Worked problem: the two-particle density matrix of Cr₂ from a matrix product state

Statement

The chromium dimer is treated in the active space CAS(12,22), with N = 12 electrons in K = 22 spatial orbitals. Each spin orbital is one site of a lattice, whose length L is therefore twice K. Its L = 44 sites have occupations s = 0, 1. The wavefunction is a real, normalised matrix product state (MPS),

|Ψ⟩ = Σ A(1,s₁) A(2,s₂) ⋯ |s₁ s₂ …⟩.  (1)

The product runs over all sites and the sum over all occupations. The first factor is a row, the last is a column, and no matrix dimension exceeds the bond dimension D. In a basis determinant the creators stand in ascending site order from left to right. Every bond index carries an electron count, which is 0 at the left end and N at the right end. An entry of A(j,s) vanishes unless the count of its column exceeds that of its row by s.

For site lists P = (p₁ < … < pₙ) and Q = (q₁ < … < qₙ), the n-particle reduced density matrix (n-RDM) is

Γ(P;Q) = ⟨Ψ| a†(p₁) ⋯ a†(pₙ) a(qₙ) ⋯ a(q₁) |Ψ⟩.  (2)

It has M = C(L,n)² elements, where C is the binomial coefficient.

Use the following assumed cost model. The bond dimension is D = 1000, and every matrix is charged as a dense D × D array. A matrix product, including its addition to a running sum, costs 2D³ floating-point operations (flop). Signs and index handling are free, and no symmetry is exploited. The assumed machine performs R = 10¹² flop/s and stores w = 8 bytes per number. The resulting times and memory sizes belong to this model.

(a) Prove the following claim. "Order the 2n operators along the lattice. Put at most n in the left block, at least one on the centre site and at most n − 1 in the right block. For fixed n, all elements then follow in one sweep, at O(Kⁿ⁺¹D³ + K²ⁿD²) time and O(KⁿD²) operator storage. A fixed MPS gives an N-representable RDM."

(b) Find the time, the operator storage and the trace for the 2-RDM of the Cr₂ active space. Compare the time with that for evaluating each element separately.

(c) Check the signs by finding Γ(1,3;4,5) for the made-up state u|Φ₁⟩ + v|Φ₂⟩, with u = 0.8 and v = 0.6. Sites 1, 2 and 3 are occupied in the first determinant, Φ₁, and sites 2, 4 and 5 in the second, Φ₂. In both determinants sites 6 to 14 are also occupied, and all other sites are empty.

Solution

(a) Notes in the margin of the claim

Beside "order the 2n operators": no contraction terms arise.

Call each creator or annihilator a letter, and sort the letters into the order a†(1), a(1), a†(2), a(2), and so on. In (2), a†(p) already stands to the left of a(p), so sorting by exchanges of neighbours never exchanges these two. Every other pair anticommutes. Each element is therefore η times the expectation value of a sorted string of 2n distinct letters, where η = ±1 is the sign of the sorting permutation.

Beside "left block": the fermion sign factorises.

Let σ = |0⟩⟨1| and Z = diag(1, −1) act on one site. With the determinant convention above, the Jordan–Wigner representation of a(p) has Z on all sites before p, σ on site p and the identity after p. A sorted string is then a tensor product X(1) ⊗ ⋯ ⊗ X(L), with

X(j) = b(j) Zʳ.  (3)

Here b(j) is 1, σ†, σ or σ†σ, according to the letters on site j, and r is the number of letters to the right of j.

Equation (3) seems to make the left block depend on the letters outside it. However, Z² = 1 and the total number of letters is even, so r can be replaced by the number of letters on sites 1 to j. The factors in a left block are thus fixed by its own letters, and those in a right block by its own letters. A block can consequently be shared by all elements that have the same letters in it.

Beside "operator storage": a block operator is one matrix.

Cut the product in (1) just before a site c. The amplitude becomes a row λ(s) times a column ρ(s), each depending on the occupations on its side. For bra occupations s and ket occupations t,

[λ(s)ρ(s)] [λ(t)ρ(t)] = Tr{[λ(s)ᵀλ(t)]ᵀ ρ(s)ρ(t)ᵀ}.

Weight this with the matrix elements of the X(j) and sum over the occupations on each side. The left sum is a matrix E(c−1) and the right sum is a matrix F(c). Performing the sums one site at a time gives

E(j) = Σₛₜ X(j)ₛₜ A(j,s)ᵀ E(j−1) A(j,t),
F(j) = Σₛₜ X(j)ₛₜ A(j,s) F(j+1) A(j,t)ᵀ,  (4)

starting from E(0) = F(L+1) = 1, and

Γ(P;Q) = η Tr[E(c−1)ᵀ F(c)].  (5)

Call one step of (4) a transfer. Each X(j) has at most two nonzero entries, so a transfer needs at most four matrix products and is charged 8D³ flop. The trace in (5) is the sum of the products of corresponding entries. It needs no matrix product and is charged 2D² flop.

Beside "centre site": coinciding indices are included.

Define the centre c as the site of letter number n + 1 in the sorted string. At most n letters lie strictly to its left, and at most n − 1 lie strictly to its right. The centre holds a†, a or a†a. Every element has one centre, so a visit to all sites produces each element once.

For n = 2 the possible numbers of letters (left, centre, right) are (2,1,1), (1,2,1) and (2,2,0). Let there be m sites to the left of the centre and m′ = L − 1 − m to the right. In the first pattern, a creator on the centre goes either with a creator on the right, in m′m(m−1)/2 ways, or with an annihilator on the right, in m′m² ways. An annihilator on the centre gives the same number again. The other two patterns give 2·mm′ and m² elements. Summing over m from 0 to L − 1,

Σ [m′(3·m² − m) + 2·mm′ + m²] = [L(L−1)/2]²,

which equals M.

Beside "one sweep": the order of the work.

A sweep here means one pass from right to left followed by one pass from left to right. A block of m sites offers 2·m letters, so the number of its strings with at most k letters, including the empty string, is

ν(k,m) = C(2·m,0) + C(2·m,1) + ⋯ + C(2·m,k).

On the first pass, build and keep F(j) for j = L down to 2, for all strings with at most n − 1 letters. Removing a site from a string cannot increase its number of letters, so each new matrix follows from a stored one by one transfer.

On the second pass, do three things at each site c.

1. Combine each of the three centre contents with each stored F(c+1), by one transfer, to obtain the centre matrices F(c).
2. Evaluate (5) for every element whose centre is c.
3. If c < L, build E(c) for all strings with at most n letters, by one transfer each. Discard E(c−1) and the centre matrices.

Step 1 is done once for each combination of centre content and right string. Its result serves all matching left strings, which leaves a cost of 2D² flop per element in step 2.

Beside "time": where the two terms come from.

The numbers of transfers for the left, right and centre matrices are

T₁ = Σ ν(n,m), m = 1, …, L − 1,
T₂ = Σ ν(n−1,m), m = 1, …, L − 1,
T₃ = 3 Σ ν(n−1,m), m = 0, …, L − 1.  (6)

With T = T₁ + T₂ + T₃, the work in flop is

W = 8D³T + 2D²M.  (7)

The polynomial ν(n,m) has the leading term 2ⁿmⁿ/n!, so T₁ has the leading term 2ⁿLⁿ⁺¹/(n+1)!. The sums T₂ and T₃ are of degree n in L, and M is of degree 2n. Since L is twice K, the work at fixed n is O(Kⁿ⁺¹D³ + K²ⁿD²).

Beside "at most n − 1 in the right block": why the split is uneven.

The memory holds the T₂ right matrices, at most two generations of left matrices and one set of centre matrices. Their number is at most

S = T₂ + ν(n,L−1) + ν(n,L−2) + 3ν(n−1,L−1).  (8)

This is of degree n in L, so the operator storage is O(KⁿD²). The MPS itself and the M output numbers are counted separately.

Suppose the centre were put at letter k + 1 instead. The blocks would carry up to k and 2n − 1 − k letters, and the number of transfers would have degree 1 + max(k, 2n − 1 − k) in L. This degree takes its least value, n + 1, at k = n and at k = n − 1. The right matrices are kept for all cuts, so k = n − 1 would need O(Kⁿ⁺¹D²) storage. The choice k = n gives the shorter strings to the side that is kept.

Beside "a fixed MPS": why the result is N-representable.

An n-RDM is called pure-state N-representable if it has the form (2) for some normalised N-electron state. By the electron counts on the bonds, every nonzero amplitude in (1) has occupations that add up to N. Equations (3) to (5) are identities and contain no truncation. Apart from rounding, the sweep therefore returns the n-RDM of the N-electron state Ψ. This holds for every D, whether or not Ψ is an eigenstate of the Hamiltonian.

Two properties follow. With B(Q) = a(qₙ) ⋯ a(q₁), the element Γ(P;Q) is the scalar product of B(P)Ψ and B(Q)Ψ, so Γ is a Gram matrix and is positive semidefinite. Also, B(P)†B(P) is the product of the occupation numbers of the sites in P. Its sum over P counts the ways to choose n occupied sites, so

Tr Γ = C(N,n).  (9)

The word "fixed" cannot be dropped. Take one electron on two sites and n = 1. If the state is |10⟩ while the centre is on site 1, and is changed to |01⟩ before the matrices for site 2 are formed, then Γ(1;1) = Γ(2;2) = 1. The trace is 2, which contradicts (9) for N = 1.

(b) The numbers for CAS(12,22)

For n = 2 the string counts are ν(1,m) = 2·m + 1 and ν(2,m) = 2·m² + m + 1. With L = 44, the sums (6) give

T₁ = (L − 1)(4L² + L + 6)/6 = 55857,
T₂ = L² − 1 = 1935,
T₃ = 3L² = 5808.

The sweep thus makes T = 63600 transfers and yields M = 894916 elements. By (7),

W = 5.088 × 10¹⁴ flop + 1.79 × 10¹² flop = 5.106 × 10¹⁴ flop,

and the time is

W/R = (5.106 × 10¹⁴ flop)/(10¹² flop/s) = 511 s.

Beside the K⁴D² term: it has the higher power of K, yet it makes up 0.35 % of the work here. The two terms of (7) are equal at D = M/(4T) = 3.52, and the transfers cost more at every larger D.

Evaluating each element separately, by its own chain of L transfers, costs 8D³LM = 3.15 × 10¹⁷ flop and takes 3.15 × 10⁵ s. Sharing the blocks reduces the time by a factor of 617.

How does the gain from sharing the blocks change with the size of the active space? The plot shows the model time for the 2-RDM against K, at D = 1000 and R = 10¹² flop/s, for separate evaluation, for the sweep and for the term 2D²M of (7) alone. The gain widens with K: separate evaluation grows roughly as K⁵ and the sweep only roughly as K³, since its K⁴D² term remains a small part of the work over the whole range shown.

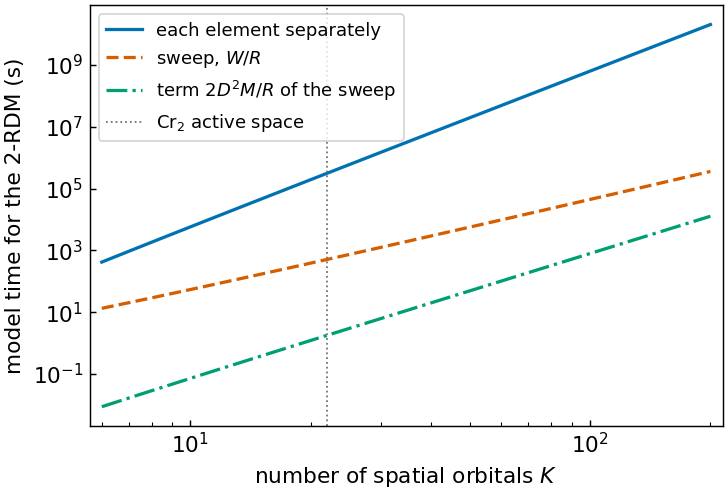

Equation (8) gives S = 5L² − 4L + 5 = 9509 matrices. Each occupies wD² = 8.00 × 10⁶ bytes, so the operator storage is at most 7.61 × 10¹⁰ bytes. With the opposite split, k = 1, the kept right matrices would number T₁ and would by themselves occupy 4.47 × 10¹¹ bytes. The finished 2-RDM occupies wM = 7.16 × 10⁶ bytes, and by (9) its trace is N(N−1)/2 = 66.

(c) The sign check

The test state is an MPS with D = 2, in which bond index 1 follows the first determinant and bond index 2 the second. On site 1, A(1,1) = (u, 0) and A(1,0) = (0, v). On each inner site, A(j,s) is diagonal, with entry 1 for a determinant whose occupation there is s and 0 otherwise. On the last site the same two entries form a column.

Sorting a†(1)a†(3)a(5)a(4) takes one exchange, so η = −1. The third letter lies on site 4, which is the centre. By (3), the factors on sites 1 to 5 are σ†Z, Z, σ†, σZ and σ, and all later factors are the identity.

From the left, (4) gives an E(1) whose single nonzero entry is uv, in position (1,2). The Z on the occupied site 2 reverses its sign and site 3 preserves it, so this entry of E(3) is −uv = −0.48.

From the right, all four entries of F(6) equal 1, because the determinants agree beyond site 5. Site 5 keeps the (1,2) entry and removes the others. Site 4 multiplies it by ⟨0|σZ|1⟩ = −1. Equation (5) then gives

Γ(1,3;4,5) = (−1)(−uv)(−1) = −uv = −0.48.

For a direct evaluation, the pair a(5)a(4) turns a†(2)a†(4)a†(5) in the second determinant into +a†(2). Applying a†(1)a†(3) gives a†(1)a†(3)a†(2) = −a†(1)a†(2)a†(3), which is minus the first determinant. The element is again −uv = −0.48.